Dear colleague,

When you turn the ratio of front to back interstitial excess into a back-surface recombination length, you assume that no interstitial is lost on its way through the wafer. Here I drop that one assumption and keep the others. A bulk loss raises the ratio, so the length you infer comes out too short. For a model of your 100 µm wafer at 1100 °C, with assumed parameters that I list below, the ratio rises by 4.9% and the inferred length falls short by 13%. A second wafer of twice the thickness lets you separate the bulk loss from the surface loss.

## Premises and notation

The wafer occupies $0\le x\le L$, with the oxidizing face at $x=0$. Its temperature is uniform and its thickness is fixed. It is laterally uniform, so the concentration $C$ of self-interstitials, averaged over a plane, is a function of the depth $x$. The interstitials obey Fick's law with a constant diffusivity $D$, and their equilibrium concentration $C^*$ is the same at every depth. The state is steady.

I write $E=C-C^*$ for the excess, with $E_f=E(0)$ and $E_b=E(L)$ both positive. The flux $J=-D\,dE/dx$ counts as positive toward the back. The back face injects nothing and absorbs in proportion to the excess there,

$$J(L)=k_bE_b, \tag{1}$$

with a constant recombination velocity $k_b>0$. Three abbreviations will serve throughout:

$$\ell=\frac{D}{k_b},\qquad b=\frac{k_bL}{D}=\frac{L}{\ell},\qquad R=\frac{E_f}{E_b}.$$

The length $\ell$ is what you want, and $R$ is what you measure. Since $C^*$ cancels, $R$ is also the ratio of the two supersaturations $E/C^*$. I assume that the markers from which you read them, stacking faults for instance, do not disturb the profile.

## Where the assumption enters

Let $U(x)$ be the net number of interstitials removed per unit volume and time. Conservation of interstitials in the steady state requires $dJ/dx=-U$, that is,

$$D\,\frac{d^2E}{dx^2}=U(x). \tag{2}$$

The assumption is $U=0$, and this is the step at which it enters. It makes the flux the same at every depth and the profile a straight line. The flux through the wafer, $D(E_f-E_b)/L$, can then be equated to the flux into the back face, $k_bE_b$, with the result

$$E_b=\frac{E_f}{1+k_bL/D},\qquad R=R_0\equiv1+b. \tag{3}$$

Solving for $\ell$ gives your rule for reducing the data. I call its outcome the apparent length,

$$\ell_{\rm app}\equiv\frac{L}{R-1}, \tag{4}$$

which equals $\ell$ when $U=0$.

To see what a loss does, multiply Eq. (2) by $x$ and integrate across the wafer. Integration by parts gives

$$\int_0^L x\,\frac{d^2E}{dx^2}\,dx=L\left.\frac{dE}{dx}\right|_{L}-E_b+E_f .$$

By Eq. (1) the slope at the back is $-E_b/\ell$. Hence, for any $U(x)$,

$$R=1+b+\frac{1}{DE_b}\int_0^L x\,U(x)\,dx. \tag{5}$$

The last term is what Eq. (3) leaves out. If $U\ge0$ at every depth, that term cannot be negative, so $R\ge1+b$ and $\ell_{\rm app}\le\ell$. Under this condition your apparent length is a lower bound on the true one, whatever the mechanism of the loss.

The weight $x$ in the integral follows from the path of the lost interstitials. Those that disappear between $x$ and $x+dx$ form an extra flux $U\,dx$, which has to be carried from the front face over the distance $x$. By Fick's law this takes an extra concentration drop $xU\,dx/D$. A given loss therefore raises the ratio more, the closer to the back it occurs.

## A model for the loss

To evaluate the integral I need a law for $U$. I take a uniform number density $N$ of fixed spherical sinks of radius $a$, with $a$ small compared with both their spacing $N^{-1/3}$ and the thickness $L$. Each sink keeps its radius and holds the concentration on its surface at $C^*$. I treat the sinks as independent, each having the plane-averaged excess $E$ at its depth as its far field.

At a distance $r$ from the centre of one sink, the solution of Laplace's equation that vanishes at $r=a$ and tends to $E$ far away is $E\,(1-a/r)$. Its radial gradient is $Ea/r^2$, so the current into the sink is $4\pi r^2D\cdot Ea/r^2=4\pi aDE$. Multiplying by the density of sinks gives

$$U=\frac{E}{\tau},\qquad \frac1\tau=4\pi aND. \tag{6}$$

The lifetime $\tau$ defines a bulk diffusion length $\lambda=\sqrt{D\tau}$. The dimensionless strength of the loss is

$$\varepsilon=\frac{L^2}{D\tau}=\frac{L^2}{\lambda^2}=4\pi aNL^2. \tag{7}$$

The diffusivity has cancelled in the last form, because capture by the sinks and transport across the wafer are both proportional to $D$.

## The first correction

Introduce the scaled depth $\xi=x/L$ and the scaled excess $y=E/E_b$, and let a prime denote $d/d\xi$. Equations (1), (2) and (6) become

$$y''=\varepsilon y,\qquad y(1)=1,\qquad y'(1)=-b, \tag{8}$$

and the ratio is $R=y(0)$. Both conditions sit at the back face, and together they fix the solution. The ratio therefore does not depend on how strongly the oxide injects, or on how the front face reabsorbs. These processes set the value of $E_f$, which has to be the excess actually present at the front of the wafer you are measuring.

Now put $y=y_0+\varepsilon y_1+\dots$ and collect powers of $\varepsilon$. The zeroth order is the straight line

$$y_0=1+b\,(1-\xi).$$

It already meets both conditions, so the first order obeys $y_1''=y_0$ with $y_1(1)=y_1'(1)=0$. Two integrations from the back give

$$y_1=\frac{(1-\xi)^2}{2}+\frac{b\,(1-\xi)^3}{6}.$$

At the front face this yields the first correction to the ratio:

$$\boxed{\,R=1+b+\varepsilon\left(\frac12+\frac b6\right)+O(\varepsilon^2)\,} \tag{9}$$

Equation (5) gives the same coefficient when the uncorrected profile is inserted into it, since $\int_0^1\xi\,y_0\,d\xi=1/2+b/6$. In this form you can also see where in the wafer the correction arises. The rear half, $1/2\le\xi\le1$, contributes $3/8+b/12$ to the integral, which is a fraction $(9+2b)/(12+4b)$ of the whole. That fraction exceeds one half for every $b$. Clearing the front half of sinks would thus remove less than half of the first correction.

For the inferred length, define the bias $\delta$ by

$$\ell_{\rm app}=\frac{\ell}{1+\delta},\qquad\text{so that}\qquad \delta=\frac{R-R_0}{b}.$$

By Eq. (9), its first-order part is

$$\boxed{\,\delta_1=\varepsilon\left(\frac{1}{2b}+\frac16\right)=\frac{L\ell}{2\lambda^2}+\frac{L^2}{6\lambda^2}\,} \tag{10}$$

The first term of Eq. (10) contains the product $L\ell$. A wafer that is thin compared with the bulk diffusion length is therefore not enough to make the bias small: you also need $L\ell\ll2\lambda^2$. When $\ell$ exceeds $L/3$, the first term is the larger of the two.

The reason shows when the result is written as an apparent velocity, $k_{\rm app}=D/\ell_{\rm app}$. To first order,

$$k_{\rm app}=k_b+\frac{L}{2\tau}+\frac{k_bL^2}{6D\tau}. \tag{11}$$

The term $L/(2\tau)$ does not contain $k_b$. Equation (4) credits the back face with the absorption of half the thickness of the wafer, however weakly that face itself absorbs. The smaller $k_b$ is, the larger the share of this term in what you report.

## A bound on the higher orders

Equation (8) has constant coefficients and can be solved in closed form, which lets me bound what Eq. (9) omits. With $u=\sqrt\varepsilon=L/\lambda$, the solution is

$$y=\cosh\left[u(1-\xi)\right]+\frac bu\,\sinh\left[u(1-\xi)\right],$$

and the ratio is

$$R=\cosh u+b\,\frac{\sinh u}{u}=\cosh\frac L\lambda+\frac\lambda\ell\,\sinh\frac L\lambda. \tag{12}$$

Expanding the hyperbolic functions gives

$$R=\sum_{n=0}^\infty t_n,\qquad t_n=\varepsilon^n\left[\frac1{(2n)!}+\frac b{(2n+1)!}\right].$$

The term $t_0$ is Eq. (3), and $t_1$ is the correction in Eq. (9). All terms are positive. In going from $t_n$ to $t_{n+1}$, the first part is multiplied by $\varepsilon/[(2n+1)(2n+2)]$ and the second by the smaller factor $\varepsilon/[(2n+2)(2n+3)]$. For $n\ge1$ it follows that $t_{n+1}\le\varepsilon t_n/12$. For $\varepsilon<12$, the sum of all terms beyond $t_1$ is then bounded by a geometric series whose value is $t_1\varepsilon/(12-\varepsilon)$. Dividing by $b$ gives

$$0\le\frac{\delta-\delta_1}{\delta_1}\le\frac{\varepsilon}{12-\varepsilon}. \tag{13}$$

This bound does not involve $b$. For small $\varepsilon$, Eq. (10) has a small relative error even where the bias itself is large. To keep that advantage, use $\ell_{\rm app}\approx\ell/(1+\delta_1)$ as it stands, without expanding the denominator.

Two more consequences follow from the closed form. First, $R$ exceeds $\cosh u$ for every positive $b$, so the apparent length has a ceiling:

$$\ell_{\rm app}<\ell_{\max}=\frac{L}{\cosh u-1}. \tag{14}$$

For small $u$ the ceiling is close to $2\lambda^2/L$. A back face that absorbed nothing would be assigned the finite length $\ell_{\max}$.

Second, the flux entering at the front and the flux leaving at the back are in the ratio

$$\frac{J(0)}{J(L)}=-\frac{y'(0)}{b}=\cosh u+\frac{u\sinh u}{b}. \tag{15}$$

The fraction of the entering interstitials that the bulk absorbs is $1-J(L)/J(0)$.

## The size of the correction in your wafer

The thickness is $L$ = 100 µm and the temperature is 1100 °C. For that temperature I assume the following round values:

- a diffusivity $D$ = 10⁻⁸ cm²/s;
- a back-surface recombination velocity $k_b$ = 5 × 10⁻⁷ cm/s;
- a sink radius $a$ = 10 nm;
- a sink density $N$ = 10⁸ cm⁻³.

These values define a model wafer. Every number below belongs to that model and is not a measured property of silicon. The temperature enters the calculation through these values.

The true recombination length is $\ell$ = 200 µm, so $b$ = 0.50. The sinks give a lifetime $\tau$ = 7.96 × 10⁴ s and a diffusion length $\lambda$ = 282 µm, so $\varepsilon$ = 0.126.

Without bulk loss the ratio would be $R_0$ = 1.500. The first correction adds 0.0733 to it, of which 71% arises in the rear half of the wafer. The resulting bias is $\delta_1$ = 14.7%, made up of 12.6% from the term in $L\ell$ and 2.1% from the term in $L^2$.

The closed form gives $R$ = 1.5740, against 1.5733 at first order, and $\delta$ = 14.8%. The higher orders thus add 0.991% of the first correction, within the limit of 1.06% set by Eq. (13). From this wafer you would report $\ell_{\rm app}$ = 174 µm in place of 200 µm.

The same loss has effects of different sizes on the flux, the ratio and the length. By Eq. (15), the bulk absorbs 24% of the interstitials that enter. The ratio rises by 4.9%, a smaller relative change. The bias $\delta$ exceeds that relative rise by the factor $R_0/(R_0-1)$, here 3.0, because Eq. (4) subtracts one from the ratio before dividing.

The table keeps the thickness and the sinks fixed and varies the assumed back face. The columns for $R$, $\delta$ and $\ell_{\rm app}$ come from Eq. (12), and the column for $\delta_1$ from Eq. (10).

| True $\ell$ (µm) | $R_0$ | $R$ | $\delta_1$ (%) | $\delta$ (%) | $\ell_{\rm app}$ (µm) |
|---|---|---|---|---|---|
| 20 | 6.000 | 6.169 | 3.35 | 3.38 | 19.3 |
| 200 | 1.500 | 1.574 | 14.7 | 14.8 | 174 |
| 1000 | 1.100 | 1.166 | 64.9 | 65.6 | 604 |
| 5000 | 1.020 | 1.084 | 316 | 320 | 1192 |

In the last row the apparent length is less than a third of the true one, although $\varepsilon$ is the same as in the first row. No back face on this model wafer can give an apparent length above $\ell_{\max}$ = 1575 µm.

The apparent length $\ell_{\rm app}$ is plotted against the true length $\ell$, with $L$ = 100 µm and $\lambda$ = 282 µm held fixed. It stays close to the lossless line $\ell_{\rm app}=\ell$ while the back face absorbs strongly, then bends away and levels off toward $\ell_{\max}$, where your reading says more about the sinks than about the back face. The first-order form $\ell/(1+\delta_1)$ can hardly be told from the closed form over the whole range, even where the bias is large.

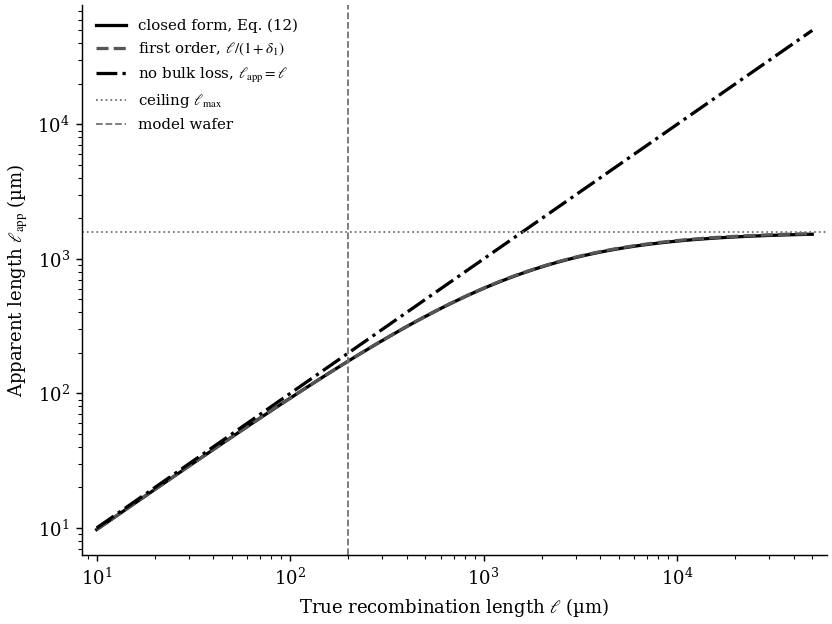

Suppose you want to keep $\delta_1$ below a tolerance $\eta$, say 5%, for the back face with $\ell$ = 200 µm. Since $\delta_1$ is proportional to $N$, the sink density would have to be below 3.4 × 10⁷ cm⁻³. Alternatively you could thin the wafer further. Setting $\delta_1=\eta$ in Eq. (10) gives a quadratic equation for the thickness, with the positive root

$$L_\eta=\frac12\left(\sqrt{9\ell^2+24\eta\lambda^2}-3\ell\right), \tag{16}$$

which is 37.5 µm in the model.

Thinning has a cost, because it brings $R$ closer to one. Let a measured ratio have a relative standard uncertainty $\sigma$, and take the thickness as known. Linear propagation through Eq. (4) gives $\ell_{\rm app}$ the relative uncertainty $\sigma R/(R-1)$. With an assumed $\sigma$ = 1%, this is 2.7% at the present thickness and 6.1% at $L_\eta$. The thinner wafer would have a random uncertainty larger than the tolerance set for its bias.

## Separating the bulk from the back face

A single ratio cannot reveal the loss. A wafer without sinks, whose true recombination length equals your $\ell_{\rm app}$, gives the same $R$. Changing the injection rate at fixed temperature does not help either, since Eq. (8) does not contain it.

Changing the thickness does help. Take a second wafer of thickness $2L$, with the same sinks and the same back face, at the same temperature and also in the steady state. Call the two ratios $R_L$ and $R_{2L}$, and let $u$ and $b$ keep their values for the thinner wafer. Inserting $\cosh2u=2\cosh^2u-1$ and $\sinh2u=2\sinh u\cosh u$ into Eq. (12) gives

$$R_{2L}+1=2R_L\cosh u. \tag{17}$$

The recombination length has dropped out. Without bulk loss, Eq. (17) reduces to $R_{2L}=2R_L-1$, which you can test directly on the two readings. With bulk loss, the departure is

$$R_{2L}-2R_L+1=2R_L(\cosh u-1),$$

which is positive and equals $\varepsilon R_L$ to first order. In the model the thicker wafer gives $R_{2L}$ = 2.348, whereas the lossless extrapolation from the thinner one predicts 2.148. Its apparent length is 148 µm, shorter than the 174 µm of the thinner wafer.

Equations (17) and (12) can be solved in turn for the two unknowns. With the abbreviations $q=\cosh u$ and $S=(\sinh u)/u$,

$$q=\frac{R_{2L}+1}{2R_L},\qquad \lambda=\frac{L}{\operatorname{arcosh}q},\qquad \ell=\frac{LS}{R_L-q}. \tag{18}$$

Readings with $1<q<R_L$ give finite positive values of both lengths. As $q\to1$, the factor $S$ tends to one and the last formula returns to Eq. (4).

To find the precision of this procedure, let the two ratios have independent relative uncertainties $\sigma$, and propagate them linearly. The first of Eqs. (18) gives

$$dq=\frac{R_{2L}}{2R_L}\,\frac{dR_{2L}}{R_{2L}}-q\,\frac{dR_L}{R_L}.$$

Since $d\varepsilon=2u\,du$ and $dq=\sinh u\,du$, we have $d\varepsilon=2\,dq/S$. The standard uncertainty of the loss parameter is therefore

$$\sigma_\varepsilon=\frac{2\sigma}{S}\sqrt{q^2+\left(\frac{R_{2L}}{2R_L}\right)^2}. \tag{19}$$

For the length, differentiate $R_L=q+bS$. This gives $S\,db=dR_L-G\,dq$, where

$$G=1+\frac{b}{\sinh u}\,\frac{dS}{du},\qquad \frac{dS}{du}=\frac{\cosh u}{u}-\frac{\sinh u}{u^2}.$$

Inserting $dq$ and using $d\ell/\ell=-db/b$ leads to

$$\frac{\sigma_\ell}{\ell}=\frac{\sigma}{bS}\sqrt{(R_L+Gq)^2+\left(\frac{GR_{2L}}{2R_L}\right)^2}. \tag{20}$$

With $\sigma$ = 1%, the model gives $\sigma_\varepsilon$ = 0.025, so its bulk loss would stand 4.9 standard uncertainties away from zero. The corrected length would have a relative uncertainty of 5.8%. That is larger than the 2.7% random uncertainty of the one-wafer value, but less than half of the 13% systematic shortfall that the second wafer lets you remove.